\section*{Question}

\textbf{Can six signed fringe contrasts give the beam geometry and the refractive index in a three-beam hexagonal exposure?}

Three mutually coherent plane waves of equal amplitude and vacuum wavelength $\lambda=266$~nm overlap in a transparent medium of unknown refractive index $n$. In the plane $z=0$ they form a hexagonal pattern with lattice constant $a=200.0$~nm, known with a standard error $\sigma_a=0.3$~nm. The pattern is recorded twice, once with all three beams azimuthally polarised and once with all three radially polarised about the $z$ axis. Divided by their means, the two records are
\begin{equation}\label{eq:records}
I_{\rm az}=1+\frac23\sum_{m=1}^{3}A_m\cos(\mathbf G_m\cdot\mathbf x),\qquad
I_{\rm rad}=1+\frac23\sum_{m=1}^{3}B_m\cos(\mathbf G_m\cdot\mathbf x).
\end{equation}
Here $\mathbf G_m$ is the fringe wavevector of the two beams other than beam $m$, and $\mathbf x=0$ is a point at which the three waves are in phase in both exposures.

All values were made for the exercise and are rounded as data are. Each coefficient has a Gaussian error of standard deviation $\sigma=0.003$, independent of the other coefficients and of the error in $a$.

\begin{center}
\begin{tabular}{cccc}
$m$ & beams & $A_m$ (azimuthal) & $B_m$ (radial)\\ \hline
1 & 2, 3 & $-0.547$ & $-0.114$\\
2 & 3, 1 & $-0.291$ & $0.133$\\
3 & 1, 2 & $-0.410$ & $0.021$
\end{tabular}
\end{center}

For beams placed symmetrically about the axis, the three $A_m$ would be equal, and so would the three $B_m$. Mine are not, and the $B_m$ do not even share a sign. The set of beams may be off centre in the pupil, and the recording loses an unknown fraction of the contrast. Can I recover the offset, the loss and $n$ from these numbers, and with what uncertainties?

\section*{Answer}

Yes. The azimuthal record determines the loss of contrast and the positions of the beams in the pupil, without any knowledge of $n$. Each radial coefficient then gives a value of $n$. Six coefficients fix four parameters, and two degrees of freedom are left to test the model.

\subsection*{1. Model and conventions}

I take a model medium that is homogeneous, isotropic and lossless, with the three waves as the whole field in it. Wave $j$ has the polar angle $\theta_j$, measured in the medium from the $z$ axis, with $0<\theta_j<\pi/2$. Its azimuth $\phi_j$ is counted anticlockwise from the $x$ axis. With $k_0=2\pi/\lambda$, its wavevector $\mathbf k_j$ and its pupil point $\mathbf q_j$ are
\begin{equation}
\begin{aligned}
\mathbf k_j&=nk_0(\sin\theta_j\cos\phi_j,\ \sin\theta_j\sin\phi_j,\ \cos\theta_j),\\
\mathbf q_j&=r_j(\cos\phi_j,\ \sin\phi_j),\qquad r_j=n\sin\theta_j .
\end{aligned}
\end{equation}
Whenever the indices $(m,j,l)$ occur together, they are a cyclic permutation of $(1,2,3)$. Pair $m$ has the fringe wavevector $\mathbf G_m=k_0(\mathbf q_l-\mathbf q_j)$ and the azimuth difference $\psi_m=\phi_l-\phi_j$, taken between $0$ and $2\pi$.

The three $\mathbf G_m$ are shortest reciprocal vectors of the hexagonal lattice, so the pupil points form an equilateral triangle. I take its orientation and the numbering of the beams as known, and write
\begin{equation}\label{eq:triangle}
\mathbf q_j=\mathbf d+\rho\,\mathbf u_j,\qquad
\mathbf u_1=(1,0),\qquad \mathbf u_{2,3}=\Bigl(-\frac12,\ \pm\frac{\sqrt3}{2}\Bigr).
\end{equation}
The side of the triangle is $\sqrt3\rho$, and the shortest reciprocal vectors have the length $4\pi/(\sqrt3a)$. Equating this to $k_0\sqrt3\rho$ gives
\begin{equation}\label{eq:rho}
\rho=\frac{2\lambda}{3a}=0.8867.
\end{equation}
The offset $\mathbf d$ cancels from every $\mathbf G_m$, and $n$ does not appear in them. Both must therefore come from the contrasts.

I model the record as $|\mathbf E|^2$, summed over all three field components, convolved with a circularly symmetric blur and added to a uniform background. Blur and background are the same in both exposures. Such a blur multiplies each harmonic by a factor that depends on $|\mathbf G_m|$ and not on its direction. The three lengths are equal, so all six coefficients are multiplied by one factor $\eta$, which I take to be positive. The unknowns are $\eta$, $d_x$, $d_y$ and $n$.

\subsection*{2. Polarisation overlap of two arbitrary orders}

The azimuthal and radial unit vectors of wave $j$ are
\begin{equation}
\begin{aligned}
\mathbf s_j&=(-\sin\phi_j,\ \cos\phi_j,\ 0),\\
\mathbf p_j&=\mathbf s_j\times\frac{\mathbf k_j}{nk_0}
=(\cos\theta_j\cos\phi_j,\ \cos\theta_j\sin\phi_j,\ -\sin\theta_j).
\end{aligned}
\end{equation}
Both are perpendicular to $\mathbf k_j$. Their signs are part of the convention: $\mathbf s_j$ points anticlockwise, and the transverse part of $\mathbf p_j$ points away from the axis.

Two waves with a common amplitude $E_0$, real unit polarisation vectors $\mathbf e_1,\mathbf e_2$ and phases $\Phi_1,\Phi_2$ give
\begin{equation}
|\mathbf E|^2=2E_0^2\bigl[1+\mathbf e_1\cdot\mathbf e_2\cos(\Phi_2-\Phi_1)\bigr].
\end{equation}
The signed contrast is thus the overlap $\mathbf e_1\cdot\mathbf e_2$. Its magnitude is the fringe visibility, and a negative sign puts a minimum where the phases agree. With $\psi=\phi_2-\phi_1$ and $\cos\phi_1\cos\phi_2+\sin\phi_1\sin\phi_2=\cos\psi$, the two overlaps are
\begin{equation}\label{eq:overlap}
\boxed{\begin{aligned}
\mathbf s_1\cdot\mathbf s_2&=\cos\psi,\\
\mathbf p_1\cdot\mathbf p_2&=\cos\theta_1\cos\theta_2\cos\psi+\sin\theta_1\sin\theta_2 .
\end{aligned}}
\end{equation}
In the radial overlap the first term comes from the transverse components and the second from the $z$ components. For opposite azimuths and equal polar angles the overlaps become $-1$ and $-\cos2\theta$.

Three waves that are in phase at the origin give, in the plane $z=0$,
\begin{equation}
|\mathbf E|^2=3E_0^2\Bigl[1+\frac23\sum_m\mathbf e_j\cdot\mathbf e_l\,\cos(\mathbf G_m\cdot\mathbf x)\Bigr].
\end{equation}
Including the factor $\eta$ and comparing with \eqref{eq:records} gives the equations to be inverted:
\begin{equation}\label{eq:forward}
\begin{aligned}
A_m&=\eta\cos\psi_m,\\
B_m&=\eta P_m,\qquad P_m=\cos\theta_j\cos\theta_l\cos\psi_m+\sin\theta_j\sin\theta_l .
\end{aligned}
\end{equation}

\subsection*{3. The contrast factor and the azimuths}

All three $A_m$ are negative, so any two pupil points are more than a right angle apart as seen from the axis. Three such directions cannot lie in one half-plane, because the outer two would then be more than $\pi$ apart. The axis therefore lies inside the triangle, each $\psi_m$ lies between $\pi/2$ and $\pi$, and the three add up to a full turn:
\begin{equation}\label{eq:closure}
\sum_m\arccos\frac{A_m}{\eta}=2\pi .
\end{equation}
At the smallest admissible value, $\eta=\max|A_m|$, one term is $\pi$ and the other two exceed $\pi/2$, so the sum exceeds $2\pi$. The sum falls strictly as $\eta$ grows and tends to $3\pi/2$. Hence \eqref{eq:closure} has a unique root. For your data it is $\eta=0.8410$, and $\psi_m=\arccos(A_m/\eta)$ gives
\begin{equation}
\psi_1=130.58^\circ,\qquad
\psi_2=110.25^\circ,\qquad
\psi_3=119.18^\circ .
\end{equation}

\subsection*{4. The pupil radii and the offset}

The next step is to find the point from which the sides of a known equilateral triangle subtend these angles. Write the pupil points as complex numbers, $q_j=d+\rho\,\omega^{j-1}$ with $\omega=e^{2\pi i/3}$, and define $w_j=\omega^{j-1}q_j$. Since $1+\omega+\omega^2=0$,
\begin{equation}
w_1+w_2+w_3=d\,(1+\omega+\omega^2)+\rho\,(1+\omega^2+\omega^4)=0 .
\end{equation}
Multiplying this by each conjugate $\bar w_j$ in turn and taking imaginary parts shows that
\begin{equation}
\operatorname{Im}(\bar w_jw_l)=r_jr_l\sin\Bigl(\psi_m+\frac{2\pi}{3}\Bigr)=-r_jr_l\sin\Bigl(\psi_m-\frac{\pi}{3}\Bigr)
\end{equation}
has the same value for all three pairs. Dividing by $r_1r_2r_3$ gives
\begin{equation}
r_m=D\,b_m,\qquad b_m=\sin\beta_m,\qquad \beta_m=\psi_m-\frac{\pi}{3},
\end{equation}
with a common scale $D$.

The scale follows from the law of cosines, $3\rho^2=r_1^2+r_2^2-2r_1r_2\cos\psi_3$. In it, put $\cos\psi_3=\frac12\cos\beta_3-\frac{\sqrt3}{2}b_3$. The $\beta_m$ add up to $\pi$, so they are the angles of a triangle with sides proportional to the $b_m$, and $2b_1b_2\cos\beta_3=b_1^2+b_2^2-b_3^2$. The result is $3\rho^2=D^2Q$, that is,
\begin{equation}\label{eq:radii}
r_m=\rho\,b_m\sqrt{\frac3Q},\qquad
Q=\frac12\bigl(b_1^2+b_2^2+b_3^2\bigr)+\sqrt3\,b_1b_2b_3 .
\end{equation}

From \eqref{eq:triangle}, $r_j^2=|\mathbf d|^2+\rho^2+2\rho\,\mathbf u_j\cdot\mathbf d$. Multiply by $\mathbf u_j$ and sum, using $\sum_j\mathbf u_j=0$ and $\sum_j\mathbf u_j(\mathbf u_j\cdot\mathbf d)=\frac32\mathbf d$:
\begin{equation}\label{eq:offset}
\mathbf d=\frac{1}{3\rho}\sum_jr_j^2\,\mathbf u_j .
\end{equation}
Your data give $r_1=0.9793$, $r_2=0.7983$ and $r_3=0.8917$, and from them $d_x=0.0913$ and $d_y=-0.0514$.

\subsection*{5. The refractive index}

For one pair, abbreviate $P=B_m/\eta$, $c=\cos\psi_m$ and $g=r_jr_l$, all of which are now known, and let $\xi=1/n^2$. The radial equation in \eqref{eq:forward} becomes
\begin{equation}\label{eq:radial}
P-g\xi=c\sqrt{(1-r_j^2\xi)(1-r_l^2\xi)} .
\end{equation}
Squaring gives the quadratic
\begin{equation}
g^2(1-c^2)\,\xi^2-T\xi+P^2-c^2=0,\qquad T=2Pg-c^2(r_j^2+r_l^2).
\end{equation}
The sign of $c$ selects the root. Since $c<0$, a solution of \eqref{eq:radial} with propagating waves satisfies $P/g<\xi<1/\max(r_j^2,r_l^2)$. At $\xi=P/g$ the quadratic equals $-c^2(1-r_j^2P/g)(1-r_l^2P/g)$, which is then negative. Its leading coefficient is positive, so $P/g$ lies between the two roots, and the physical root is the larger one. Pair $m$ thus gives the estimate
\begin{equation}\label{eq:index}
n_m=\left[\frac{2g^2(1-c^2)}{T+\sqrt{T^2-4g^2(1-c^2)(P^2-c^2)}}\right]^{1/2}.
\end{equation}
The three values are $n_1=1.5132$, $n_2=1.5282$ and $n_3=1.5142$. Each exceeds all three pupil radii, as propagation requires. I take their arithmetic mean, $n=1.5186$, as the estimate of the index, and obtain the polar angles from $\sin\theta_j=r_j/n$.

\subsection*{6. How the errors carry through}

I work to first order in the errors, evaluate all coefficients at the inferred parameters, and hold $a$ fixed for now. Differentiating $A_m=\eta\cos\psi_m$ gives $\delta\psi_m$, and the condition $\sum_m\delta\psi_m=0$ then gives $\delta\eta$:
\begin{equation}\label{eq:deta}
\delta\psi_m=\frac{\cos\psi_m\,\delta\eta-\delta A_m}{\eta\sin\psi_m},\qquad
\delta\eta=\frac{\sum_m\delta A_m/\sin\psi_m}{\sum_m\cot\psi_m}.
\end{equation}
Differentiating \eqref{eq:radii} and \eqref{eq:offset} carries these errors to the pupil:
\begin{equation}\label{eq:dr}
\begin{aligned}
\delta Q&=\sum_m\bigl(b_m+\sqrt3\,b_jb_l\bigr)\cos\beta_m\,\delta\psi_m,\\
\frac{\delta r_m}{r_m}&=\cot\beta_m\,\delta\psi_m-\frac{\delta Q}{2Q},\qquad
\delta\mathbf d=\frac{2}{3\rho}\sum_jr_j\,\delta r_j\,\mathbf u_j .
\end{aligned}
\end{equation}
From $\sin\theta_j=r_j/n$ follows
\begin{equation}\label{eq:dtheta}
\delta\theta_j=\tan\theta_j\Bigl(\frac{\delta r_j}{r_j}-\frac{\delta n}{n}\Bigr).
\end{equation}
Define
\begin{equation}
h_{jl}=\tan\theta_j\,\frac{\partial P_m}{\partial\theta_j}
=\sin\theta_j\sin\theta_l-\cos\psi_m\,\frac{\sin^2\theta_j\cos\theta_l}{\cos\theta_j},
\end{equation}
and $h_{lj}$ by exchanging the two beams. Both are positive because $\cos\psi_m<0$. The radial overlap changes by
\begin{equation}\label{eq:dP}
\delta P_m=h_{jl}\frac{\delta r_j}{r_j}+h_{lj}\frac{\delta r_l}{r_l}
-(h_{jl}+h_{lj})\frac{\delta n}{n}-\cos\theta_j\cos\theta_l\sin\psi_m\,\delta\psi_m .
\end{equation}
The data require $\delta P_m=(\delta B_m-P_m\,\delta\eta)/\eta$. Solving for the change of the index found from pair $m$ gives
\begin{equation}\label{eq:dn}
\begin{aligned}
\frac{\delta n_m}{n}=\frac{1}{h_{jl}+h_{lj}}\Bigl[&h_{jl}\frac{\delta r_j}{r_j}+h_{lj}\frac{\delta r_l}{r_l}
-\cos\theta_j\cos\theta_l\sin\psi_m\,\delta\psi_m\\
&-\frac{\delta B_m-P_m\,\delta\eta}{\eta}\Bigr],
\end{aligned}
\end{equation}
and $\delta n$ is the mean of the three $\delta n_m$.

Substituting these equations into one another expresses the error of each inferred quantity $f$ as a linear combination of the errors of the six data $y_\alpha=A_1,\dots,B_3$. The coefficients $\partial f/\partial y_\alpha$ are:

\begin{center}
\begin{tabular}{c|cccccc}
$f$ & $A_1$ & $A_2$ & $A_3$ & $B_1$ & $B_2$ & $B_3$\\ \hline
$\eta$ & $-0.738$ & $-0.598$ & $-0.642$ & 0 & 0 & 0\\
$d_x$ & $-0.376$ & $0.307$ & $0.284$ & 0 & 0 & 0\\
$d_y$ & $-0.030$ & $-0.482$ & $0.382$ & 0 & 0 & 0\\
$n$ & $-0.066$ & $0.042$ & $0.001$ & $-0.588$ & $-0.589$ & $-0.587$
\end{tabular}
\end{center}

For independent data errors of equal size, any two inferred quantities have the covariance
\begin{equation}\label{eq:cov}
\operatorname{cov}(f,f')=\sigma^2\sum_\alpha\frac{\partial f}{\partial y_\alpha}\frac{\partial f'}{\partial y_\alpha},
\end{equation}
so the standard error of $f$ is $\sigma$ times the Euclidean length of its row.

The lattice constant enters through $\rho\propto1/a$. Equation \eqref{eq:closure} does not contain $\rho$, while $r_j$ and $\mathbf d$ are proportional to it. Equation \eqref{eq:radial} is unchanged when $n$ and the radii are scaled together, so $n$ is proportional to $\rho$ as well. The relative error $\sigma_a/a$ therefore adds in quadrature to the relative errors of $d_x$, $d_y$ and $n$, and leaves $\eta$ and all angles unchanged.

\subsection*{7. Results and a test of the model}

\begin{center}
\begin{tabular}{c|ccc}
quantity & value & error from the contrasts & error including $\sigma_a$\\ \hline
$\eta$ & $0.8410$ & $0.0034$ & $0.0034$\\
$d_x$ & $0.0913$ & $0.0017$ & $0.0017$\\
$d_y$ & $-0.0514$ & $0.0018$ & $0.0019$\\
$n$ & $1.5186$ & $0.0031$ & $0.0038$
\end{tabular}
\end{center}

With \eqref{eq:dtheta}, the polar angles in the medium are
\begin{equation}
\begin{aligned}
\theta_1&=(40.16\pm0.12)^\circ,\\
\theta_2&=(31.71\pm0.11)^\circ,\\
\theta_3&=(35.96\pm0.12)^\circ .
\end{aligned}
\end{equation}
Each component of the offset exceeds ten times its standard error, so within this model the beams are off centre.

The three index estimates have the errors $0.0067$, $0.0070$ and $0.0068$ from the contrasts. They are correlated, because all three use the same azimuthal data. Treating them as independent would assign their mean the error $0.0039$, which is larger than the value $0.0031$ from \eqref{eq:cov}.

To test their agreement, form the vector $\boldsymbol\Delta=(n_1-n_2,\ n_2-n_3)$ and its $2\times2$ covariance matrix $V$ from \eqref{eq:cov}. If the model holds, $\boldsymbol\Delta$ is Gaussian with zero mean to first order in the errors, and
\begin{equation}
\chi^2=\boldsymbol\Delta^{\mathsf T}V^{-1}\boldsymbol\Delta
\end{equation}
follows the chi-squared distribution with two degrees of freedom. Your data give $\chi^2=2.51$. The probability of a value at least this large is $e^{-\chi^2/2}=0.29$, more than one in ten, so the data are consistent with a single index.

\subsection*{8. The mixed signs, and the errors in closed form}

Expand \eqref{eq:forward} to first order in $\mathbf d/\rho$ at fixed $n$. At $\mathbf d=0$ every $\psi_m$ is $2\pi/3$ and every polar angle is $\theta_0$, with $S=\sin^2\theta_0=\rho^2/n^2$. A small offset changes $r_j$ by $\mathbf u_j\cdot\mathbf d$ and $\phi_j$ by $(\hat{\mathbf z}\times\mathbf u_j)\cdot\mathbf d/\rho$. Since $\mathbf u_j+\mathbf u_l=-\mathbf u_m$ and $\hat{\mathbf z}\times(\mathbf u_l-\mathbf u_j)=\sqrt3\,\mathbf u_m$,
\begin{equation}
\delta r_j+\delta r_l=-\mathbf u_m\cdot\mathbf d,\qquad
\delta\psi_m=\frac{\sqrt3}{\rho}\,\mathbf u_m\cdot\mathbf d .
\end{equation}
At the centre $h_{jl}=h_{lj}=\frac32S$. In \eqref{eq:dP} the radii then contribute $-\frac32S\,\mathbf u_m\cdot\mathbf d/\rho$ and the azimuths contribute $-\frac32(1-S)\,\mathbf u_m\cdot\mathbf d/\rho$. Their sum does not contain $S$, and it equals the change of $\cos\psi_m$:
\begin{equation}\label{eq:linear}
A_m\simeq-\frac{\eta}{2}-\frac{3\eta}{2\rho}\,\mathbf u_m\cdot\mathbf d,\qquad
B_m\simeq\frac{\eta}{2}(3S-1)-\frac{3\eta}{2\rho}\,\mathbf u_m\cdot\mathbf d .
\end{equation}

The common term of the $B_m$ vanishes at $S=1/3$, where the overlap of the $z$ components cancels that of the transverse components. Your parameters give $S=0.341$ and a common term of $0.010$. The offset terms of pairs 1 and 2 are $-0.130$ and $0.128$. They are larger in magnitude than the common term and opposite in sign, which accounts for the opposite signs of $B_1$ and $B_2$.

Your six contrasts are compared in the figure with the full equations \eqref{eq:forward}, drawn for a growing offset along the inferred direction at fixed $\eta=0.8410$ and $n=1.5186$. The $A_m$ fan out from $-\eta/2$ and stay negative, while the $B_m$ fan out in nearly the same way from just above zero, so a small offset already makes $B_1$ negative. The data stand at the inferred $|\mathbf d|=0.105$, where the azimuthal curves meet them by construction and the radial curves pass close to all three with a single index.

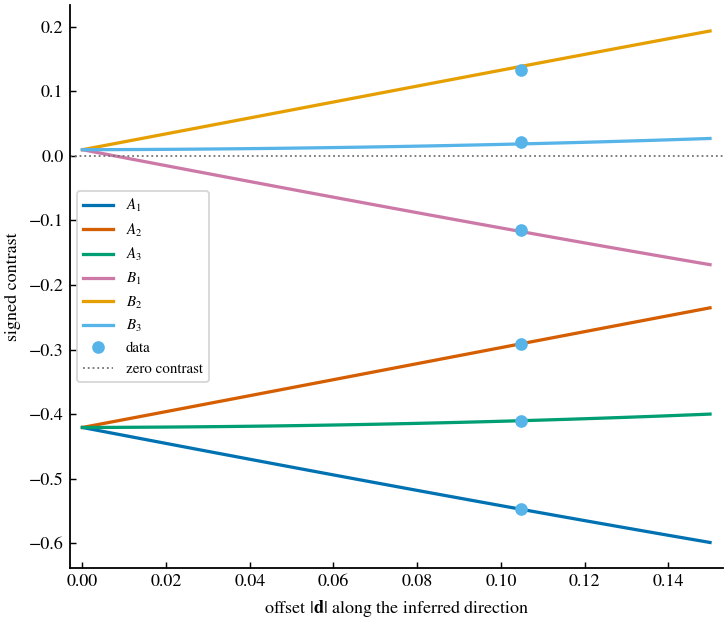

The offset cancels from the differences $B_m-A_m\simeq\frac32\eta S$, which for your data are $0.433$, $0.424$ and $0.431$. If the amplitudes were $E_j=E_0(1+\epsilon_j)$ with $\sum_j\epsilon_j=0$, both coefficients of pair $m$ would be multiplied by $3E_jE_l/(E_1^2+E_2^2+E_3^2)\simeq1-\epsilon_m$. Unequal amplitudes would thus separate the three differences at first order, while an offset does not. The agreement of the $n_m$ therefore tests the premise of equal amplitudes.

Let bars denote means over the three pairs. Inverting \eqref{eq:linear} gives
\begin{equation}
\eta\simeq-2\bar A,\qquad
\mathbf d\simeq-\frac{4\rho}{9\eta}\sum_mA_m\mathbf u_m,\qquad
n\simeq\rho\sqrt{\frac{3}{1-\bar B/\bar A}} .
\end{equation}
The last relation varies as $\delta n/n=[(1-3S)\,\delta\bar A-\delta\bar B]/(3\eta S)$. Each mean has the error $\sigma/\sqrt3$, and the squares of either Cartesian component of the $\mathbf u_m$ add up to $3/2$. At $\mathbf d=0$ the errors from the contrasts are therefore
\begin{equation}\label{eq:closed}
\sigma_\eta=\frac{2\sigma}{\sqrt3},\qquad
\sigma_{d_x}=\sigma_{d_y}=\frac{2\sqrt6}{9}\,\frac{\rho\sigma}{\eta},\qquad
\frac{\sigma_n}{n}=\frac{\sigma\sqrt{1+(1-3S)^2}}{3\sqrt3\,\eta S}.
\end{equation}
With your $\eta$ and $n$ these give $\sigma_\eta=0.0035$, $\sigma_{d_x}=\sigma_{d_y}=0.0017$ and $\sigma_n=0.0031$, the centred counterparts of the errors in section 7. Because $\mathbf d$ enters both parts of \eqref{eq:linear} with the same coefficient, the $B_m$ supply a second, independent estimate of it, and averaging the two divides its error at $\mathbf d=0$ by $\sqrt2$.

As $\theta_0\to0$, the two overlaps in \eqref{eq:overlap} become equal and the radial record repeats the azimuthal one. By \eqref{eq:closed}, the relative error of the index at fixed $\sigma$ and $\eta$ then grows as $1/\sin^2\theta_0$.